**Jeffreys–Born phase shift for inverse-power potentials**

**1. Premises and conventions**

Two particles of reduced mass μ collide with relative speed v under a central potential V(r) that vanishes at infinity. The energy and wave number are

E = μv²/2 = ħ²k²/(2μ), ħk = μv.

The phase shift η of the partial wave l is defined by the asymptotic form of the radial function,

u(r) → constant × sin(kr − lπ/2 + η), r → ∞,

so that η = 0 for V = 0 and, in the results below, attraction gives η > 0.

The derivation rests on three premises.

(a) The radial function is given by the Jeffreys (JWKB) approximation with the Langer replacement l(l+1) → ν², where ν = l + 1/2. The impact parameter is b = ν/k.

(b) The wave is reflected at the outermost classical turning point r₀. Transmission through the centrifugal barrier to smaller r is discarded.

(c) For r ≥ b/2 the potential is continuously differentiable, and both |V| and r|dV/dr| are bounded by a constant times r^(−s), with s > 1.

The aim is the term of η that is linear in V at fixed E and b, first for general V and then for V = −C/r^s.

**2. The semiclassical phase shift**

With the Langer replacement the local radial wave number is

κ(r) = k [1 − V(r)/E − b²/r²]^(1/2),

and r₀ is the outermost zero of κ. The JWKB connection formula at r₀ gives, for r > r₀,

u(r) = constant × κ(r)^(−1/2) sin( ∫ from r₀ to r of κ dr′ + π/4 ).

For V = 0 the turning point is b, and the phase integral is elementary:

∫ from b to R of k(1 − b²/r²)^(1/2) dr = k(R² − b²)^(1/2) − kb arccos(b/R).

As R → ∞ the right side approaches kR − kbπ/2 = kR − νπ/2. Adding π/4 gives kR − lπ/2, because ν = l + 1/2. The free wave therefore has zero phase shift, as the definition requires. Subtracting the free phase from the full one leaves

η = lim R→∞ { ∫ from r₀ to R of κ(r) dr − ∫ from b to R of k(1 − b²/r²)^(1/2) dr }. (1)

**3. Removing the moving turning point**

A direct expansion of κ in powers of V is singular at the turning point: the second-order term contains (1 − b²/r²)^(−3/2), which is not integrable at r = b. A change of variable avoids this. Define

y(r) = r [1 − V(r)/E]^(1/2). (2)

Then κ(r) = (k/r)(y² − b²)^(1/2), and the turning point lies at y = b whatever the potential. Suppose that y increases with r for r ≥ r₀; Section 4 establishes this for weak potentials. From (2),

ln r = ln y − L(y)/2, L(y) = ln[1 − V(r(y))/E].

The first integral in (1) becomes

∫ κ dr = k ∫ (y² − b²)^(1/2) dy/y − (k/2) ∫ (y² − b²)^(1/2) (dL/dy) dy,

with y running from b to y(R). The first term on the right has the same integrand as the free integral in (1). Their upper limits differ by y(R) − R, which behaves as −RV(R)/(2E) and vanishes as R → ∞ because s > 1. Since the integrand is smaller than k, these two terms cancel in the limit.

The remaining term is integrated by parts. The boundary contribution (y² − b²)^(1/2) L vanishes at y = b through the square root, and at infinity because yL behaves as −yV/E → 0. Hence

η = (k/2) ∫ from b to ∞ of L(y) y dy/(y² − b²)^(1/2). (3)

Within the premises, (3) is equivalent to (1); no expansion in V has been made. Its lower limit is fixed, and its singularity at y = b is integrable.

**4. First order in the potential**

Replace V by λV and let λ → 0 at fixed E and b. Differentiating (2) gives

d(y²)/dr = r [2(1 − λV/E) − (λr/E) dV/dr].

By premise (c) the bracket approaches 2 uniformly for r ≥ b/2, so y increases there once λ is small enough. Also y(b/2) → b/2 < b, so the region r > b/2 contains one turning point, and it is the outermost one. Equation (3) therefore applies.

At fixed y, r(y) → y as λ → 0, and

L(y)/λ → −V(y)/E.

For small λ one has r(y) ≥ y/2, so |L|/λ is bounded by a constant times y^(−s). This bound is integrable with the weight y/(y² − b²)^(1/2), since s > 1. Dominated convergence permits the limit under the integral sign, and the linear term is

η = −(k/(2E)) ∫ from b to ∞ of V(r) r dr/(r² − b²)^(1/2).

Because k/(2E) = k/(μv²) = 1/(ħv),

**η(b) = −(1/(ħv)) ∫ from b to ∞ of V(r) r dr/(r² − b²)^(1/2).** (4)

This is the Jeffreys–Born phase shift. The substitution r² = b² + z² gives r dr/(r² − b²)^(1/2) = dz, and hence

η(b) = −(1/(2ħv)) ∫ from −∞ to ∞ of V((b² + z²)^(1/2)) dz. (5)

The linear phase is thus determined by the potential along the undeflected straight line with impact parameter b.

**5. Inverse-power potentials**

Let V(r) = −C/r^s with C > 0 and s > 1. Equation (4) becomes

η = (C/(ħv)) ∫ from b to ∞ of r^(1−s) dr/(r² − b²)^(1/2).

Set r = b/w, so that dr = −b dw/w² and (r² − b²)^(1/2) = b(1 − w²)^(1/2)/w. The integral becomes b^(1−s) A_s, where

A_s = ∫ from 0 to 1 of w^(s−2) (1 − w²)^(−1/2) dw.

With q = w² this is one half of a beta function:

A_s = (1/2) ∫ from 0 to 1 of q^((s−3)/2) (1 − q)^(−1/2) dq = (1/2) B((s−1)/2, 1/2).

Using B(x, y) = Γ(x)Γ(y)/Γ(x+y) and Γ(1/2) = √π,

**η(b) = A_s C/(ħv b^(s−1)), A_s = √π Γ((s−1)/2)/(2Γ(s/2)).** (6)

Three cases follow from the values of the gamma function.

• s = 4: Γ(3/2) = √π/2 and Γ(2) = 1, so η = πC₄/(4ħv b³).

• s = 6: Γ(5/2) = 3√π/4 and Γ(3) = 2, so η = 3πC₆/(16ħv b⁵).

• s = 7: Γ(3) = 2 and Γ(7/2) = 15√π/8, so η = 8C₇/(15ħv b⁶).

At fixed impact parameter η varies as 1/v. At fixed l the impact parameter is b = ħν/(μv), and (6) then gives η ∝ v^(s−2). For the retarded tail, s = 7, the phase shift of a given partial wave falls as v⁵ when the pair is slowed.

**6. The second-order term**

Equation (3) also yields the next term. Define the dimensionless strength

ε = C/(E b^s),

which is |V(b)|/E. Put z = C/(E r^s), so that L = ln(1 + z) and y = r(1 + z)^(1/2). The quantity W = ε(b/y)^s then satisfies

W = C/(E y^s) = z(1 + z)^(−s/2) = z − (s/2)z² + O(z³).

Inversion gives z = W + (s/2)W² + O(W³), and therefore

L = z − z²/2 + O(z³) = W + ((s − 1)/2)W² + O(W³).

For y ≥ b one has W ≤ ε, so the remainder is uniformly small along the integration path. Inserting L into (3) and using the integral of Section 5 for the exponents s and 2s,

η = (kb/2) [A_s ε + ((s − 1)/2) A_(2s) ε² + O(ε³)]. (7)

The first term reproduces (6), since k/(2E) = 1/(ħv). The second term divided by the first is

δ = ((s − 1)/2)(A_(2s)/A_s) ε. (8)

For s > 2 the condition that y increases can be stated explicitly. The function y² = r² + (C/E)r^(2−s) has its minimum at r_m, where

r_m^s = (s − 2)C/(2E),

and the value there is y² = r_m² s/(s − 2). An outer turning point with y increasing beyond it therefore exists when

b > b_c = r_m [s/(s − 2)]^(1/2). (9)

**7. Comparison with the first-order Born phase**

The linear term can also be obtained without the JWKB approximation. Cut the potential off to zero for r < a. To first order in C, the Born phase shift of the radial Schrödinger equation is

η_B = −(2μk/ħ²) ∫ from a to ∞ of V(r) j_l(kr)² r² dr.

Here j_l(x)² = (π/(2x)) J_ν(x)². Near the origin the integrand varies as r^(2l+2−s), so the linear coefficient has a finite limit for a → 0 when 2l + 3 > s. With t = kr,

η_B = (πμC k^(s−2)/ħ²) ∫ from 0 to ∞ of t^(1−s) J_ν(t)² dt.

The Weber–Schafheitlin integral, valid for s > 1 and 2l + 3 > s, is

∫ from 0 to ∞ of t^(1−s) J_ν(t)² dt = Γ(s−1) Γ(ν+1−s/2) / [2^(s−1) Γ(s/2)² Γ(ν+s/2)].

The duplication formula Γ(s−1) = 2^(s−2) Γ((s−1)/2) Γ(s/2)/√π, together with ν = kb and ħk = μv, turns this into

η_B = η ν^(s−1) Γ(ν+1−s/2)/Γ(ν+s/2), (10)

where η is the Jeffreys–Born value (6). At fixed s the ratio Γ(ν+1−s/2)/Γ(ν+s/2) approaches ν^(1−s) as ν → ∞. The two linear phases therefore agree in the limit of large l. For s = 7 the recursion Γ(x+1) = xΓ(x), applied six times, gives

η_B/η = ν⁶/[(ν² − 25/4)(ν² − 9/4)(ν² − 1/4)]. (11)

The Born phase lies above the Jeffreys–Born phase at small l, most strongly for the steepest potential, and the two converge as l grows: at l = 3 the ratio is 2.55 for s = 7 but only 1.09 for s = 4. The curves show η_B/η from (10) for s = 4, 6 and 7, drawn continuously in l although only integer values are physical. At fixed s the ratio depends on l alone, so no values of C, μ or v need be chosen.

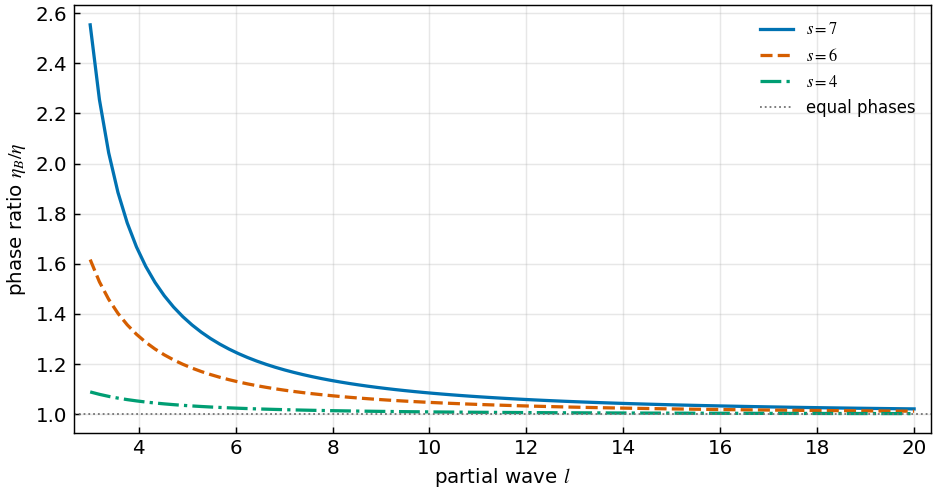

**8. Illustration: the retarded tail for a slow Rb–Rb pair**

Consider a model pair of ground-state Rb atoms, each of mass 86.909 amu, with relative speed v = 0.02 m/s and l = 20. The reduced mass is half the atomic mass. The kinematic quantities are

E/k_B = 1.05 × 10⁻⁶ K,

k = 1.37 × 10⁷ m⁻¹,

b = (l + 1/2)/k = 1500 nm.

For two isotropic ground-state atoms at zero field temperature, the Casimir–Polder law gives the retarded interaction at separations large compared with the reduced wavelengths of the contributing transitions:

V(r) = −C₇/r⁷, C₇ = 23ħc a²/(4π),

where a is the static polarizability volume of each atom. The model uses an assumed value a = 50 Å³ and takes this law to hold from the turning point outward. It follows that

C₇ = 1.45 × 10⁻⁸² J m⁷.

The case s = 7 of (6) gives

**η = 8C₇/(15ħv b⁶) = 3.24 × 10⁻¹² rad.**

The strength parameter is ε = C₇/(E b⁷) = 5.92 × 10⁻¹³. With A₇ = 8/15 and A₁₄ = 0.354, equation (8) gives a relative second-order correction δ = 1.18 × 10⁻¹². Equation (9) gives b_c = 36.2 nm, which is smaller than b, so the outer turning point exists.

The first-order Born phase for the same potential extended to the origin follows from (11):

η_B = 3.31 × 10⁻¹² rad.

It exceeds the Jeffreys–Born value by 2.12 percent. In this model the difference between the two linear phases is larger than the second-order correction δη. Both phase values belong to the model with the assumed polarizability volume; since C₇ ∝ a², each scales as the square of that volume.